# Atomic Green's function and self-energy of the Hubbard model

## 1. Premises and conventions

The Hubbard model has one orbital per site, a hopping between sites and an on-site repulsion $U$. The following premises define the atomic limit treated here.

1. All hopping amplitudes are zero, and $U>0$.
2. The orbital energy is the zero of energy. There is no magnetic field.
3. The system is in grand canonical equilibrium at chemical potential $\mu$ and temperature $T>0$, with $\beta=1/k_BT$.

Without hopping, the Hamiltonian is a sum of commuting site terms and the density matrix is a product over sites. Each site conserves its own electron number, so a Green's function between different sites vanishes. It suffices to treat one site:

$$K=H-\mu\hat N=U\hat n_\uparrow\hat n_\downarrow-\mu(\hat n_\uparrow+\hat n_\downarrow),\qquad \hat n_\sigma=c_\sigma^\dagger c_\sigma. \tag{1}$$

The operators obey $\{c_\sigma,c_{\sigma'}^\dagger\}=\delta_{\sigma\sigma'}$ and $\{c_\sigma,c_{\sigma'}\}=0$, which give $\hat n_\sigma^2=\hat n_\sigma$. The spin opposite to $\sigma$ is written $-\sigma$. Averages are $\langle X\rangle=\mathrm{Tr}(e^{-\beta K}X)/Z$ with $Z=\mathrm{Tr}\,e^{-\beta K}$.

Operators evolve with $K$, as $A(t)=e^{iKt/\hbar}Ae^{-iKt/\hbar}$. The complex energy $z$ is therefore measured from the chemical potential. For fermionic operators $A$ and $B$ and for $\mathrm{Im}\,z>0$, define the retarded function

$$\langle\langle A;B\rangle\rangle_z=-\frac{i}{\hbar}\int_0^\infty dt\,e^{izt/\hbar}\,\langle\{A(t),B\}\rangle. \tag{2}$$

The one-electron Green's function is $G_\sigma(z)=\langle\langle c_\sigma;c_\sigma^\dagger\rangle\rangle_z$. Its values elsewhere in the complex plane are defined by analytic continuation. The self-energy is defined by Dyson's equation,

$$G_\sigma(z)^{-1}=z+\mu-\Sigma_\sigma(z). \tag{3}$$

In this convention the reference function $1/(z+\mu)$ belongs to $U=0$ at the same $\mu$, and $\Sigma_\sigma$ includes the Hartree shift.

## 2. States and occupation

$K$ is diagonal in the occupation basis. Put $x=e^{\beta\mu}$ and $y=e^{-\beta U}$.

| State | Eigenvalue of $K$ | Probability of each state |
|---|---|---|
| empty | $0$ | $p_0=1/Z$ |
| one electron, $\uparrow$ or $\downarrow$ | $-\mu$ | $p_1=x/Z$ |
| two electrons | $U-2\mu$ | $p_2=x^2y/Z$ |

Normalisation gives $Z=1+2x+x^2y$. A given spin orbital is filled in one of the singly occupied states and in the doubly occupied state, so

$$n\equiv\langle\hat n_{-\sigma}\rangle=p_1+p_2=\frac{x+x^2y}{1+2x+x^2y},\qquad 1-n=p_0+p_1. \tag{4}$$

Thus $n$ is the occupation per spin, equal for both spins, and the site holds $2n$ electrons on average. All probabilities are positive at $T>0$, so $0<n<1$.

## 3. Equation of motion

Multiply (2) by $z$ and use $z\,e^{izt/\hbar}=-i\hbar\,\partial_t e^{izt/\hbar}$. Integrate by parts. The boundary term at $t\to\infty$ vanishes, because the correlation function is bounded and $\mathrm{Im}\,z>0$. The boundary term at $t=0$ is the equal-time anticommutator. Inserting Heisenberg's equation $i\hbar\,\dot A=[A,K]$ in the remaining integral gives

$$z\,\langle\langle A;B\rangle\rangle_z=\langle\{A,B\}\rangle+\langle\langle[A,K];B\rangle\rangle_z. \tag{5}$$

**First step.** The anticommutation rules give $[c_\sigma,\hat n_\sigma]=c_\sigma$ and $[c_\sigma,\hat n_{-\sigma}]=0$. Hence

$$[c_\sigma,K]=-\mu\,c_\sigma+U\,\hat n_{-\sigma}c_\sigma. \tag{6}$$

Take $A=c_\sigma$ and $B=c_\sigma^\dagger$ in (5). Their anticommutator is 1, so

$$(z+\mu)\,G_\sigma=1+U\,\Gamma_\sigma,\qquad \Gamma_\sigma(z)\equiv\langle\langle\hat n_{-\sigma}c_\sigma;c_\sigma^\dagger\rangle\rangle_z. \tag{7}$$

The interaction has generated a new function, $\Gamma_\sigma$.

**Second step.** Without hopping, $\hat n_{-\sigma}$ commutes with $K$. Using (6) and then $\hat n_{-\sigma}^2=\hat n_{-\sigma}$,

$$[\hat n_{-\sigma}c_\sigma,K]=\hat n_{-\sigma}[c_\sigma,K]=-\mu\,\hat n_{-\sigma}c_\sigma+U\,\hat n_{-\sigma}^2c_\sigma=(U-\mu)\,\hat n_{-\sigma}c_\sigma.$$

The commutator returns the same operator, so the chain of equations closes. Since $\hat n_{-\sigma}$ commutes with $c_\sigma^\dagger$, the anticommutator is $\{\hat n_{-\sigma}c_\sigma,c_\sigma^\dagger\}=\hat n_{-\sigma}$, with average $n$. Equation (5) becomes

$$(z+\mu-U)\,\Gamma_\sigma=n. \tag{8}$$

**Solution.** Abbreviate $w=z+\mu$. Substituting (8) in (7) gives

$$G_\sigma=\frac1w+\frac{Un}{w(w-U)}.$$

With the partial fractions $U/[w(w-U)]=1/(w-U)-1/w$, this is

$$\boxed{G_\sigma(z)=\frac{1-n}{z+\mu}+\frac{n}{z+\mu-U}} \tag{9}$$

Together with (4), it fixes $G_\sigma$ for all $U$, $\mu$ and $T$ allowed by premises 1–3. The result is the same for both spins, and the spin index is dropped from $G$ and $\Sigma$ below.

## 4. Meaning of the poles

Insert eigenstates $a,b$ of $K$, with eigenvalues $K_a,K_b$ and probabilities $P_a,P_b$, in (2). Each time integral is that of an exponential, and the result is the Lehmann sum

$$G(z)=\sum_{a,b}\frac{(P_a+P_b)\,|\langle a|c_\sigma|b\rangle|^2}{z+K_a-K_b}. \tag{10}$$

The operator $c_\sigma$ has two nonzero matrix elements, each of modulus 1.

- With $a$ empty and $b$ holding one electron of spin $\sigma$, the pole lies at $z=-\mu$. Its weight is $p_0+p_1=1-n$.
- With $a$ holding one electron of spin $-\sigma$ and $b$ doubly occupied, the pole lies at $z=U-\mu$. Its weight is $p_1+p_2=n$.

This reproduces (9) independently of the equation of motion. The weights are the probabilities that the opposite spin orbital is empty or filled. At real energy $E$ the spectral function is

$$\rho(E)=-\frac1\pi\,\mathrm{Im}\,G(E+i0)=(1-n)\,\delta(E+\mu)+n\,\delta(E+\mu-U). \tag{11}$$

The two lines are the lower and upper Hubbard levels. Their separation is $U$ at every filling, and their weights add to 1.

The spectrum also returns the occupation. With the Fermi function $f(E)=1/(e^{\beta E}+1)$, one has $f(-\mu)=x/(1+x)$ and $f(U-\mu)=xy/(1+xy)$. Equation (4) gives $1-n=(1+x)/Z$ and $n=x(1+xy)/Z$. Therefore

$$\int dE\,f(E)\,\rho(E)=(1-n)f(-\mu)+nf(U-\mu)=p_1+p_2=n.$$

## 5. Self-energy

Bring (9) over a common denominator:

$$G=\frac{(1-n)(w-U)+nw}{w(w-U)}=\frac{w-U(1-n)}{w(w-U)}. \tag{12}$$

Dyson's equation (3) then gives

$$\Sigma=w-\frac{w(w-U)}{w-U(1-n)}=\frac{Un\,w}{w-U(1-n)}.$$

In the numerator write $w=[w-U(1-n)]+U(1-n)$ and divide:

$$\boxed{\Sigma(z)=Un+\frac{U^2n(1-n)}{z+\mu-U(1-n)}} \tag{13}$$

Four consequences follow.

**Large $z$.** The self-energy tends to the Hartree shift $Un$, the average of the potential $U\hat n_{-\sigma}$ felt by an electron of spin $\sigma$. The coefficient of $1/z$ is the variance of that potential, since $\langle\hat n_{-\sigma}^2\rangle-n^2=n(1-n)$.

**A pole of $\Sigma$ is a zero of $G$.** By (12) and (13), $G$ vanishes and $\Sigma$ diverges at the same real energy,

$$z_0=U(1-n)-\mu. \tag{14}$$

Because $0<n<1$, this point lies strictly between the Hubbard levels $-\mu$ and $U-\mu$. There the two terms of (9) have opposite signs and cancel.

**Causality.** The residue of $\Sigma$ at $z_0$ is positive, so in the upper half-plane $\Sigma$ is analytic and

$$\mathrm{Im}\,\Sigma(z)=-\frac{U^2n(1-n)}{|z-z_0|^2}\,\mathrm{Im}\,z<0.$$

**Pole weights.** By (3), a simple pole of $G$ has residue $1/(1-\Sigma')$, where $\Sigma'=d\Sigma/dz=-U^2n(1-n)/(z-z_0)^2$. At $z=-\mu$ the derivative is $-n/(1-n)$, and the residue is $1-n$. At $z=U-\mu$ the derivative is $-(1-n)/n$, and the residue is $n$. Both agree with (9).

## 6. Half filling

Half filling means $2n=1$. From (4),

$$2n-1=p_2-p_0=\frac{e^{\beta(2\mu-U)}-1}{Z}.$$

At $T>0$, half filling is therefore equivalent to $\mu=U/2$. Then $x^2y=1$ and $Z=2(1+e^{\beta U/2})$, so the double occupancy is

$$D=\langle\hat n_\uparrow\hat n_\downarrow\rangle=p_2=p_0=\frac{1}{2\,(1+e^{\beta U/2})}. \tag{15}$$

Setting $n=1/2$ and $\mu=U/2$ in (9) and (13) gives

$$\boxed{G(z)=\frac12\left[\frac1{z+U/2}+\frac1{z-U/2}\right]=\frac{z}{z^2-U^2/4},\qquad \Sigma(z)=\frac U2+\frac{U^2}{4z}} \tag{16}$$

Both functions are independent of temperature. In Dyson's equation the constant $U/2$ cancels $\mu$, leaving $G^{-1}=z-U^2/(4z)$. The pole of $\Sigma$ thus splits the level at $z=0$ into two levels at $\pm U/2$. The interval between them, of width $U$, is the Mott gap of the atomic limit. At its centre $G(0)=0$, with slope $G'(0)=-4/U^2$.

**Particle–hole symmetry.** The unitary transformation $c_\sigma\leftrightarrow c_\sigma^\dagger$ sends $\hat n_\sigma$ to $1-\hat n_\sigma$. Applied to (1), it gives

$$K(\mu)\to K(U-\mu)+U-2\mu.$$

At $\mu=U/2$ the operator $K$ is invariant, so $c_\sigma$ may be replaced by $c_\sigma^\dagger$ in (10). Exchanging the labels $a$ and $b$ then gives $G(z)=-G(-z)$. An odd function that is regular at the origin vanishes there. The position of the zero is thus fixed by the symmetry together with the gap.

**Imaginary axis.** The Matsubara Green's function has the same Lehmann sum (10), evaluated at $z=i\omega_m$. Here $\omega_m=(2m+1)\pi k_BT$ is an energy and $m$ is an integer. From (16),

$$G(i\omega_m)=-\frac{i\,\omega_m}{\omega_m^2+U^2/4},\qquad \Sigma(i\omega_m)=\frac U2-\frac{i\,U^2}{4\omega_m}. \tag{17}$$

For $\omega>0$, the modulus $|G(i\omega)|$ has its maximum $1/U$ at $\omega=U/2$ and falls to zero as $\omega\to0$. Define the ratio

$$q=\left[1-\frac{\mathrm{Im}\,\Sigma(i\omega_0)}{\omega_0}\right]^{-1}=\frac{\omega_0^2}{\omega_0^2+U^2/4}. \tag{18}$$

By (17), $q=i\omega_0\,G(i\omega_0)$. Its limit for $T\to0$ is therefore the residue of $G$ at $z=0$, the quasiparticle weight at the chemical potential. For $U>0$ it vanishes as $(2\pi k_BT/U)^2$.

**The limit $T\to0$ at fixed $\mu$.** For any $0<\mu<U$, the ratios $p_0/p_1=e^{-\beta\mu}$ and $p_2/p_1=e^{-\beta(U-\mu)}$ tend to zero, so $n\to1/2$. Equations (14) and (9) give in this limit

$$z_0=\frac U2-\mu,\qquad G(0)=\frac{U/2-\mu}{\mu\,(U-\mu)}.$$

The zero stays midway between the Hubbard levels. At $T=0$ the filling does not fix $\mu$, and the statement $G(0)=0$ requires the choice $\mu=U/2$. This is the value reached by cooling at half filling.

## 7. Numerical illustration: a half-filled band of star clusters

Take a model layer of star clusters, as an idealised setting for 1T-TaS$_2$. Each cluster is one site with one orbital, the mean filling is one electron per cluster, and the width of the narrow band is set to zero. The repulsion is an assumed parameter, $U$ = 0.4 eV, and the temperature is $T$ = 150 K. The results belong to this model, not to the material.

Half filling fixes $\mu=U/2$ = 200 meV. The Hubbard levels lie this far below and above the chemical potential, each with weight 1/2 per spin. The self-energy (16) has the constant part 200 meV and a pole at $z=0$ with residue $U^2/4$ = 0.0400 eV$^2$.

The thermal energy is $k_BT$ = 12.9 meV, so $\beta U/2$ = 15.5. Equation (15) gives $D$ = 9.53 × 10⁻⁸, which is also the probability of an empty cluster. Equation (17) gives the following values.

| $m$ | $\omega_m$ (meV) | $\mathrm{Im}\,G(i\omega_m)$ (eV$^{-1}$) | $\mathrm{Im}\,\Sigma(i\omega_m)$ (meV) |
|---|---|---|---|
| 0 | 40.6 | −0.975 | −985 |
| 1 | 122 | −2.22 | −328 |
| 2 | 203 | −2.50 | −197 |
| 5 | 447 | −1.86 | −89.5 |

Among these entries $|G|$ is largest at $m=2$, where $\omega_m$ is closest to $U/2$. From there toward lower frequency $|G|$ falls while $|\mathrm{Im}\,\Sigma|$ grows, as the zero of $G$ and the pole of $\Sigma$ at $z=0$ are approached. At the lowest frequency $|\mathrm{Im}\,\Sigma|$ exceeds $U$.

Equation (17) is plotted as $-\mathrm{Im}\,G(i\omega)$ against a continuous $\omega$ on logarithmic axes for $U$ = 0.4 eV, with points at the tabulated Matsubara energies for $T$ = 150 K. Well above $U/2$ = 200 meV the curve follows the $U=0$ result $1/\omega$, but it peaks at $\omega=U/2$ with the value $1/U$ = 2.50 eV$^{-1}$ and vanishes as $4\omega/U^2$ toward the zero of $G$ at the centre of the Mott gap. Temperature only sets where the points lie on this curve.

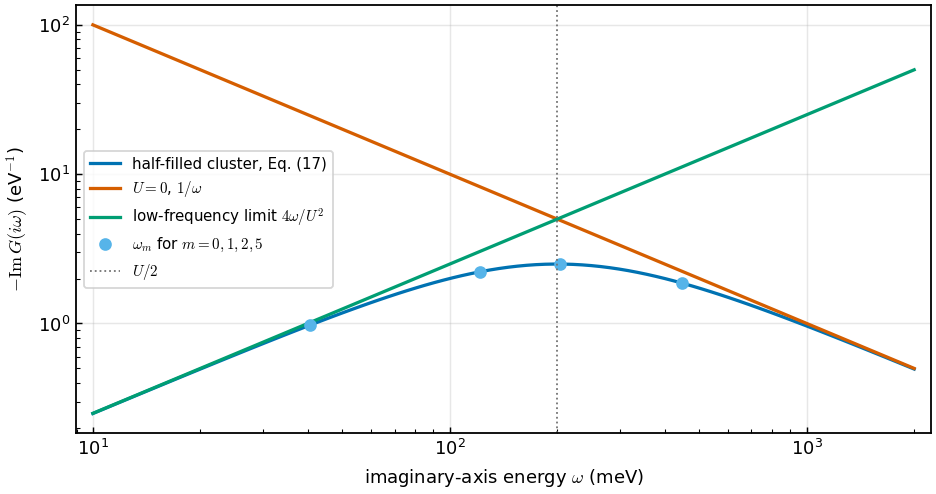

A half-filled cluster with $U=0$ has $G=1/z$, so that $\mathrm{Im}\,G(i\omega_0)=-1/\omega_0$ = −24.6 eV$^{-1}$. By (18), the repulsion reduces this value by the factor $q$ = 0.0396.